Wronskian sum rule: a bound on the depth of 2p and 3d pseudopotentials

1. Premises and statement

We use Hartree atomic units: lengths in bohr, energies in hartree. The label X stands for AE (all-electron) or PS (pseudo). In a channel of angular momentum l, the real radial function u_X, which is r times the radial part of the orbital, obeys

   u_X″ = 2 U_X u_X,   U_X = l(l+1)/(2r²) + V_X − E.   (1)

Both functions have the same l and the same energy E. V_PS is the total, screened potential of this channel and acts by multiplication. The further premises are:

(a) V_AE is continuous for r > 0, and V_AE + Z/r is bounded near the origin, with Z > 0. V_PS is continuous from r = 0 to the core radius r_c, and so is finite at the origin.

(b) Both solutions are regular: near the origin u_X behaves as a nonzero constant times r^(l+1).

(c) At r_c the two functions have the same value and the same slope. The common value is taken positive.

Write ΔV = V_PS − V_AE. Integrals run from 0 to r_c unless other limits are given, and "nodeless" means without a zero in 0 < r < r_c. The sum rule is

   ∫ u_PS ΔV u_AE dr = 0.   (2)

If u_AE is nodeless, V_PS must fall below V_AE somewhere inside r_c. If u_AE has a node, V_PS can lie above V_AE throughout the core.

2. First derivation: integrating the Wronskian

Define W = u_AE u_PS′ − u_PS u_AE′. On differentiating, the products of first derivatives cancel, and (1) gives

   W′ = u_AE u_PS″ − u_PS u_AE″ = 2 (U_PS − U_AE) u_PS u_AE = 2 u_PS ΔV u_AE.

The energy and the centrifugal term have dropped out because they are the same in both equations. By (b), W tends to zero at the origin. By (a) and (b), the right side is bounded there. Hence, for any radius ρ up to r_c,

   ∫ from 0 to ρ of u_PS ΔV u_AE dr = W(ρ)/2.   (3)

Premise (c) makes W(r_c) = 0, which proves (2).

Now let both functions be nodeless. They are positive at r_c, so the weight w = u_PS u_AE is positive throughout the core. By (a), ΔV tends to +∞ as r → 0, and an interval next to the origin contributes a positive amount to (2). The total is zero, so ΔV must be negative on some other interval. Removing the Coulomb singularity has to be paid for by extra attraction farther out.

Next let u_PS be nodeless and let u_AE have a single node at r₀. There u_AE rises through zero, so u_AE′(r₀) > 0 and W(r₀) = −u_PS(r₀) u_AE′(r₀). Equations (3) and (2) give the two lobes separately:

   ∫ from 0 to r₀ of w ΔV dr = −½ u_PS(r₀) u_AE′(r₀),
   ∫ from r₀ to r_c of w ΔV dr = +½ u_PS(r₀) u_AE′(r₀).   (4)

The weight is negative in the inner lobe and positive in the outer one. The weighted mean of ΔV is therefore positive in each lobe. The cancellation in (2) now comes from the sign change of w and requires no sign change of ΔV.

3. Second derivation: a variational principle

Let L be the logarithmic derivative u′/u at r_c, which by (c) is common to both functions. For continuously differentiable trial functions f with f(0) = 0, define two quadratic functionals,

   Q_X[f] = ∫ (½ f′² + U_X f²) dr − ½ L f(r_c)².

Their kinetic, centrifugal and surface terms are identical, so

   Q_PS[f] − Q_AE[f] = ∫ ΔV f² dr.   (5)

Change f from u_X to u_X + η, where η is any trial function. After an integration by parts, the term of Q_X linear in η is

   ∫ η (−u_X″ + 2 U_X u_X) dr + η(r_c) [u_X′(r_c) − L u_X(r_c)].

The integral vanishes by (1) and the bracket by the definition of L. Thus u_X is a stationary point, and Q_X[u_X + η] = Q_X[u_X] + Q_X[η]. Choosing η = −u_X shows that Q_X[u_X] = 0. Adding or subtracting u_X therefore leaves the value of Q_X unchanged.

Apply this to the difference d = u_PS − u_AE, and use (5) in the last step of each line:

   Q_PS[d] = Q_PS[u_AE] = ∫ ΔV u_AE² dr,
   Q_AE[d] = Q_AE[u_PS] = −∫ ΔV u_PS² dr.   (6)

Subtract the second line from the first and use (5) with f = d:

   ∫ ΔV (u_PS − u_AE)² dr = ∫ ΔV (u_AE² + u_PS²) dr.

The squares cancel, and the remaining cross term is (2).

This route also gives the sign statement without passing through (2). Let u_AE be nodeless, and write u_PS = h u_AE. By (b), h has a finite limit at the origin. With U_AE u_AE = ½ u_AE″, the integrand of Q_AE[u_PS] becomes

   ½ u_PS′² + U_AE u_PS² = ½ u_AE² h′² + ½ (u_AE u_AE′ h²)′.

The total derivative contributes nothing at the origin, and at r_c it cancels the surface term. With (6),

   ∫ ΔV u_PS² dr = −½ ∫ u_AE² h′² dr < 0.   (7)

The inequality is strict because a constant h would imply ΔV = 0, contrary to (a). Since u_PS² is not negative, ΔV must be negative somewhere.

If u_AE has n ≥ 1 nodes and u_PS is nodeless, h has poles and this factorisation fails. By Sturm's oscillation theorem, the all-electron problem on the core interval with boundary condition f′(r_c) = L f(r_c) then has n eigenvalues below E. Q_AE is negative on their eigenfunctions, so it no longer imposes a sign on ∫ ΔV u_PS² dr.

4. What each route assumes

Both routes assume a common E and l, multiplicative potentials, regular solutions and matching at r_c. Neither uses norm conservation, so (2) holds for norm-conserving functions and for any others that meet the premises. In both, the finite V_PS(0) serves to exclude the trivial case ΔV = 0.

The Wronskian route needs the differential equations and the vanishing of W at both ends. It never divides by u, so it proves (2) whatever the nodes, and it supplies the partial integrals (3) and (4). Its sign argument needs both functions to be nodeless.

The variational route needs a finite L, hence u(r_c) ≠ 0, and it needs each solution to be an admissible trial function for the other functional. Its proof of (2) also allows nodes. Its sign argument needs a nodeless u_AE but puts no condition on the nodes of u_PS.

5. Consequence for 2p and 3d channels

By the oscillation theorem, the lowest bound state of each l in a central potential has no radial node. These states are 1s, 2p, 3d and 4f. Take u_PS nodeless as well, and define the mean ⟨V⟩ = ∫ w V dr / ∫ w dr. If V_AE increases with r inside the core, (2) gives

   min V_PS ≤ ⟨V_PS⟩ = ⟨V_AE⟩ < V_AE(r_c).   (8)

No choice of the shape of u_PS within these premises evades this bound.

For V_AE = −Z/r, the nodeless state is proportional to r^(l+1) exp[−Zr/(l+1)]. Its energy is E = −Z²/[2(l+1)²] and its maximum lies at r = (l+1)²/Z. Placing r_c at this maximum turns (8) into

   min V_PS < −Z²/(l+1)² = 2E.

The bound is −Z²/4 for 2p and −Z²/9 for 3d. In this Coulomb potential, with r_c at the orbital's maximum, the bound equals −(l+1)²/r_c², so at fixed l it deepens as the nodeless orbital becomes more compact.

6. Hydrogen, V_AE = −1/r

To construct a nodeless, norm-conserving function, put x = r/r_c and t = 1 − x², and take

   u_PS = r^(l+1) exp(p),   p = p_AE(r_c) + a t + b t² + g t³,

where p_AE = ln[u_AE/r^(l+1)] near r_c. Matching the first and second derivatives at r_c gives

   a = −r_c p_AE′/2,   b = (r_c² p_AE″ − r_c p_AE′)/8.

The core norm ∫ u_PS² dr rises monotonically from 0 to ∞ with g, so equating it to ∫ u_AE² dr fixes g uniquely. Solving (1) for the potential, with p_t and p_tt the derivatives with respect to t, gives

   V_PS = E + [−(2l+3) p_t + 2x² (p_tt + p_t²)]/r_c².   (9)

The 1s state. Here u_AE = 2r exp(−r) and E = −1/2, so a = r_c/2 and b = r_c/8. For r_c = 1 bohr, norm conservation gives g = 0.155, and V_PS(0) = −4.15 hartree. ΔV vanishes at r = 0.288 and 0.733 bohr, and between these radii it reaches a minimum of −0.462 hartree. The three intervals contribute to (2) as follows, in hartree:

   inner:    0.03211
   middle:   −0.04428
   outer:    0.01217

The negative middle term cancels the other two. The means ⟨V_PS⟩ and ⟨V_AE⟩ both equal −1.81 hartree, and both sides of (7) equal −0.00367 hartree.

The 2p and 2s states. These share E = −1/8, so at a common r_c = 4 bohr, where V_AE = −1/4, they show the effect of a node.

For the nodeless 2p function, u_AE = r² exp(−r/2)/√24, the bound (8) demands min V_PS < −1/4. The construction gives g = 0.267 and V_PS(0) = −0.844 hartree.

The 2s function, u_AE = r(r − 2) exp(−r/2)/√8, has a node at r₀ = 2. The matching gives a = 0, b = −1/2 and g = 0.392, and (9) becomes

   16 (V_PS + 1/4) = t (5 − 9gt) + 12 g x² t + 2x² p_t².

Since 0 < g < 5/9, the right side is positive for all r < r_c. Hence V_PS > −1/4 > V_AE throughout the core, with V_PS(0) = −0.158 hartree. The sum rule is met by the two lobes in (4), which contribute −0.0222 and 0.0222 hartree. With the larger radius r_c = 5 bohr, the same 2s construction gives V_PS(0) = +0.0366 hartree, a potential that is repulsive at the origin.

The radius r runs from 0.500 bohr to the core radius in the plot, which compares V_AE with the 2p and 2s pseudopotentials at the common r_c = 4 bohr and E = −1/8. The 2p potential falls well below V_AE(r_c) = −1/4, as (8) demands, and dips under V_AE over part of the core. The 2s potential, freed from this bound by the node at r₀, stays above −1/4, and hence above V_AE, for all r < r_c.

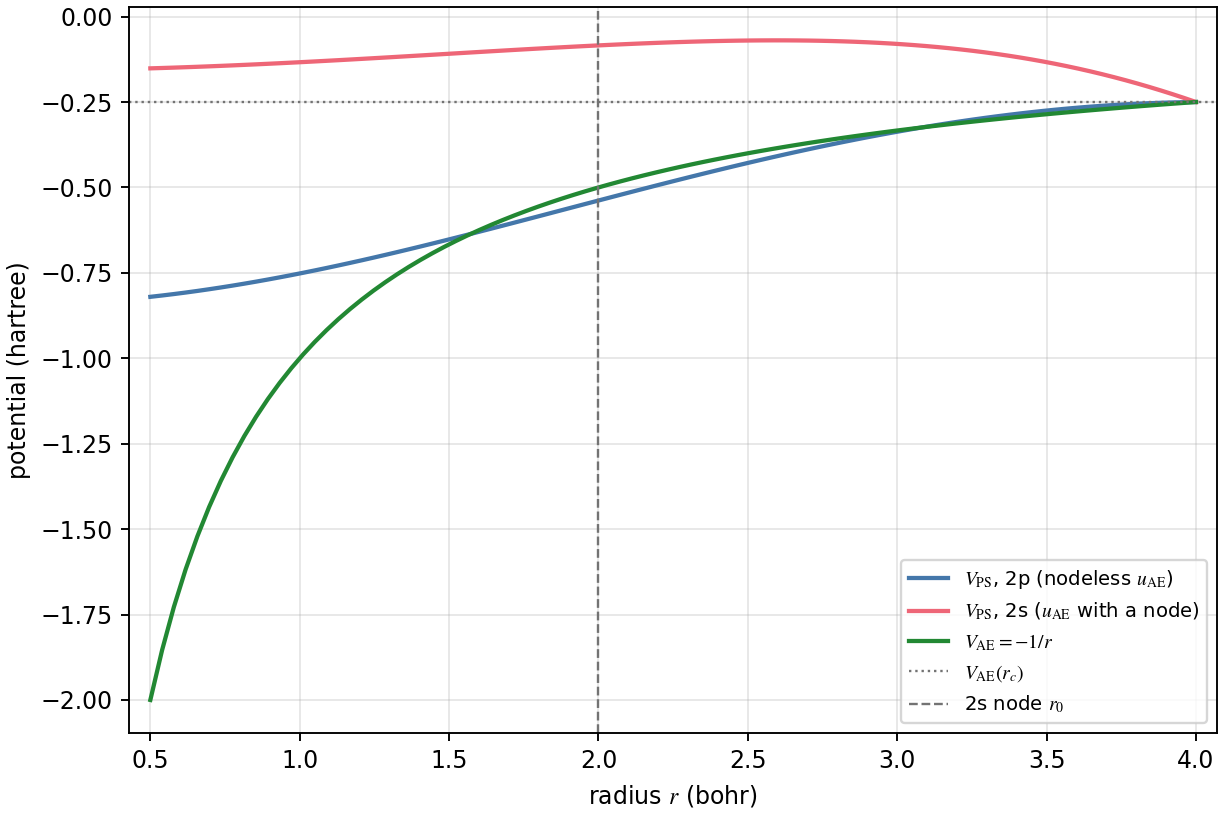

